# Moiré magnification of wafer misalignment

## Problem

Two wafers are bonded face to face. The lower wafer is fixed; the upper wafer is displaced from its nominal position by an unknown distance $d$ along $x$, counted positive towards $+x$. Two alignment marks lie side by side along $y$ and share the same $x$ axis. Each consists of two overlaid line gratings:

| Mark | Period on upper wafer | Period on lower wafer |
|---|---|---|
| 1 | $p_1$ | $p_2$ |
| 2 | $p_2$ | $p_1$ |

(a) Find the intensity pattern that a low-resolution imaging system records from mark 1. (5 points)

(b) Find the period of its fringes and their displacement caused by $d$. (4 points)

(c) Find the displacement of the fringes of mark 2 relative to those of mark 1, with its sign. (4 points)

(d) Show that the relative displacement is unaffected by a common displacement of both wafers, and find the range of $d$ that can be read without ambiguity. (4 points)

(e) Evaluate the results for periods of 2.0 µm and 2.1 µm and an offset of 50 nm. (3 points)

## Premises and conventions

1. All grating lines are parallel to $y$. The upper wafer is translated along $x$ without rotation or change of scale.
2. A grating of period $p$ in its nominal position has the intensity transmittance
$$T_p(x)=\tfrac12\left[1+\cos\frac{2\pi x}{p}\right].$$
Thus at $d=0$ all four gratings have a transmission maximum at $x=0$.
3. The gratings are illuminated uniformly with intensity $I_0$, and the transmitted intensity is $I_0$ times the product of the two transmittances. Diffraction in the gap between them is left out of the model.
4. The periods differ, and the larger is less than twice the smaller: $p_1\neq p_2$ and $p_{\max}<2p_{\min}$.
5. The imaging system is an ideal low-pass filter. It transmits spatial frequencies below a cutoff $f_c$ with unchanged amplitude and phase and blocks those above it. The cutoff satisfies
$$\left|\frac1{p_1}-\frac1{p_2}\right|<f_c<\frac1{p_{\max}}.$$

Such a cutoff exists. The left side equals $(p_{\max}-p_{\min})/(p_{\max}p_{\min})$, which is less than $1/p_{\max}$ if and only if $p_{\max}-p_{\min}<p_{\min}$. This is premise 4.

Positions $x$ refer to the wafer plane; any magnification by the imaging optics has been divided out.

## Solution

### (a) Recorded pattern of mark 1

Displacing the upper grating by $d$ replaces $x$ by $x-d$ in its transmittance. With the abbreviations
$$\alpha=\frac{2\pi(x-d)}{p_1},\qquad \beta=\frac{2\pi x}{p_2},$$
premise 3 gives
$$\frac{I(x)}{I_0}=\tfrac14(1+\cos\alpha)(1+\cos\beta).$$

Multiply out and use $\cos\alpha\cos\beta=\tfrac12\cos(\alpha-\beta)+\tfrac12\cos(\alpha+\beta)$:
$$\frac{I(x)}{I_0}=\tfrac14+\tfrac14\cos\alpha+\tfrac14\cos\beta+\tfrac18\cos(\alpha-\beta)+\tfrac18\cos(\alpha+\beta).$$

The spatial frequencies of the five terms are, in order,
$$0,\qquad \frac1{p_1},\qquad \frac1{p_2},\qquad \left|\frac1{p_1}-\frac1{p_2}\right|,\qquad \frac1{p_1}+\frac1{p_2}.$$

The second and third are at least $1/p_{\max}$, and the fifth is larger than either of them. All three therefore lie above $f_c$ and are blocked. The first and fourth lie below $f_c$ and pass. The recorded intensity is
$$\boxed{\frac{\bar I_1(x)}{I_0}=\tfrac14+\tfrac18\cos(\alpha-\beta)}$$

### (b) Fringe period and displacement

Collect the terms in $x$ in the phase:
$$\alpha-\beta=2\pi\left[x\left(\frac1{p_1}-\frac1{p_2}\right)-\frac d{p_1}\right]
=2\pi\left[\frac{p_2-p_1}{p_1p_2}\,x-\frac d{p_1}\right].$$

Now take the coefficient of $x$ out of the bracket. The second term becomes
$$\frac{d}{p_1}\cdot\frac{p_1p_2}{p_2-p_1}=\frac{d\,p_2}{p_2-p_1},$$
so that
$$\alpha-\beta=2\pi\,\frac{p_2-p_1}{p_1p_2}\left[x-\frac{d\,p_2}{p_2-p_1}\right].$$

The cosine repeats when its argument changes by $2\pi$. The fringe period is therefore
$$\boxed{P=\frac{p_1p_2}{|p_1-p_2|}}$$

The offset $d$ enters through the subtraction from $x$ alone. It shifts the whole pattern rigidly by
$$\boxed{S_1=\frac{p_2}{p_2-p_1}\,d}$$

The fringe maxima lie at $x=S_1+kP$ with integer $k$. The fringe that starts at $x=0$ for $d=0$ is at $x=S_1$ after the displacement.

The sign of $S_1$ depends on the order of the periods. If the upper grating has the smaller period, $p_2-p_1>0$ and the fringes move in the direction of the upper wafer. If it has the larger period, they move in the opposite direction.

*Check.* Displacing the upper grating by one full period $p_1$ restores the original transmittance. The formula gives $|S_1|=p_1p_2/|p_2-p_1|=P$, one full fringe period, which also restores the pattern.

### (c) Relative displacement of the two marks

In mark 2 the upper grating has period $p_2$ and the lower one has period $p_1$. The derivation in (a) and (b) holds for either order of the periods, so its results apply after exchange of $p_1$ and $p_2$. The fringe period is symmetric under this exchange and remains $P$. The displacement becomes
$$S_2=\frac{p_1}{p_1-p_2}\,d=-\frac{p_1}{p_2-p_1}\,d.$$

Since both periods are positive, $S_1$ and $S_2$ have opposite signs for $d\neq0$: the two fringe patterns move against each other. Subtracting gives
$$\Delta S=S_1-S_2=\frac{p_2}{p_2-p_1}\,d+\frac{p_1}{p_2-p_1}\,d,$$
$$\boxed{\Delta S=\frac{p_1+p_2}{p_2-p_1}\,d,\qquad |\Delta S|=G\,|d|,\qquad G=\frac{p_1+p_2}{|p_2-p_1|}}$$

Compared with mark 1 alone, the displacement has grown by the factor
$$\frac{\Delta S}{S_1}=\frac{p_1+p_2}{p_2}=1+\frac{p_1}{p_2}>1.$$

The misalignment follows from the measured relative displacement, including its direction:
$$d=\frac{p_2-p_1}{p_1+p_2}\,\Delta S.$$

Because this relation is linear, an error $\varepsilon$ in reading $\Delta S$ produces an error of magnitude $|\varepsilon|/G$ in $d$.

The central maximum moves to the right for mark 1 and to the left for mark 2, away from the common position at $d=0$. The curves are the recorded intensities of the two marks for $p_1=$ 2.0 µm and $p_2=$ 2.1 µm, without displacement and with $d=$ 250 nm. At this offset the two maxima are 10.2 µm apart, while the fringe period and the contrast are unchanged.

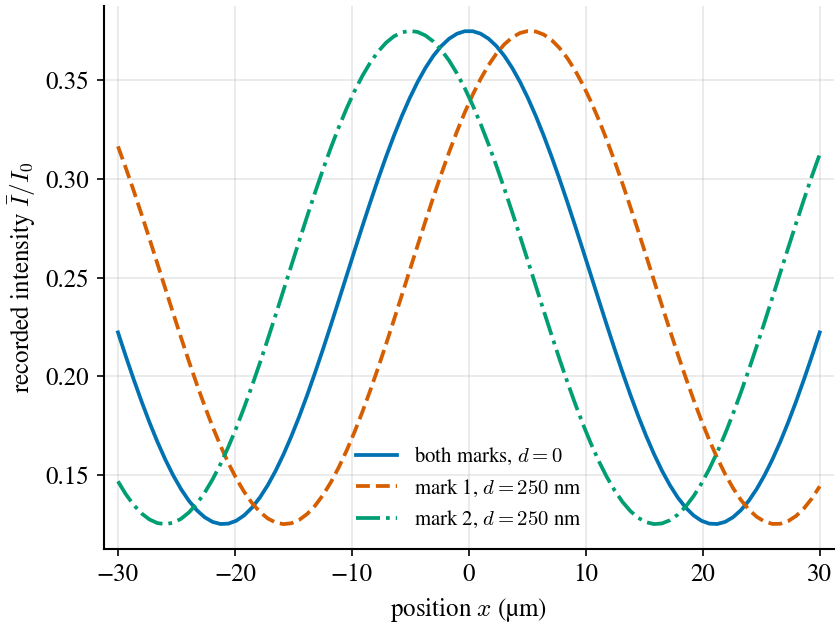

### (d) Common displacement and unambiguous range

**Common displacement.** Let both wafers additionally move by $s$ relative to the imaging system. Every $x$ in the transmittances is then replaced by $x-s$. For mark 1 the phase becomes
$$2\pi\,\frac{p_2-p_1}{p_1p_2}\left[x-s-\frac{d\,p_2}{p_2-p_1}\right],$$
so the fringes are displaced by $S_1+s$. The same replacement in mark 2 gives $S_2+s$. The difference is
$$(S_1+s)-(S_2+s)=S_1-S_2=\Delta S,$$
which does not contain $s$. Mark 2 thus serves as the position reference for mark 1, and no separate zero on the $x$ axis is needed.

**Unambiguous range.** The maxima of mark 1 lie at $S_1+kP$ and those of mark 2 at $S_2+lP$, with integers $k$ and $l$. The separations between maxima of the two marks form the set
$$\Delta S+nP,\qquad n\ \text{integer}.$$

Let the reader take the separation of smallest magnitude. This is $\Delta S$ itself, without a tie, if and only if $|\Delta S|<P/2$. Insert $|\Delta S|=G|d|$:
$$|d|<\frac{P}{2G}=\frac12\cdot\frac{p_1p_2}{|p_2-p_1|}\cdot\frac{|p_2-p_1|}{p_1+p_2},$$
$$\boxed{|d|<d_{\max}=\frac{p_1p_2}{2(p_1+p_2)}}$$

The difference of the periods has cancelled. At a fixed fringe period $P$, the product $G\,d_{\max}=P/2$ is fixed, so a larger magnification is then paid for with a smaller range.

### (e) Numerical illustration

Given are $p_1=$ 2.0 µm, $p_2=$ 2.1 µm and $d=$ 50 nm towards $+x$. The larger period is less than twice the smaller, so premise 4 is met.

| Quantity | Formula | Value |
|---|---|---|
| Fringe period | $P=p_1p_2/\lvert p_1-p_2\rvert$ | 42 µm |
| Fringe displacement, mark 1 | $S_1=d\,p_2/(p_2-p_1)$ | 1.05 µm |
| Fringe displacement, mark 2 | $S_2=-d\,p_1/(p_2-p_1)$ | −1 µm |
| Relative displacement | $\Delta S=S_1-S_2$ | 2.05 µm |
| Magnification of the pair | $G=(p_1+p_2)/\lvert p_2-p_1\rvert$ | 41 |
| Limit of the unambiguous range | $d_{\max}=p_1p_2/[2(p_1+p_2)]$ | 512 nm |

The offset lies inside the unambiguous range, so the smallest separation between the maxima of the two marks is $\Delta S$. With an assumed reading error of 100 nm in $\Delta S$, the error in the misalignment is 2.44 nm.

**Result:** the offset of 50 nm appears as a relative fringe displacement of 2.05 µm, magnified by a factor of 41. The fringes of mark 1 move towards $+x$ and those of mark 2 towards $-x$.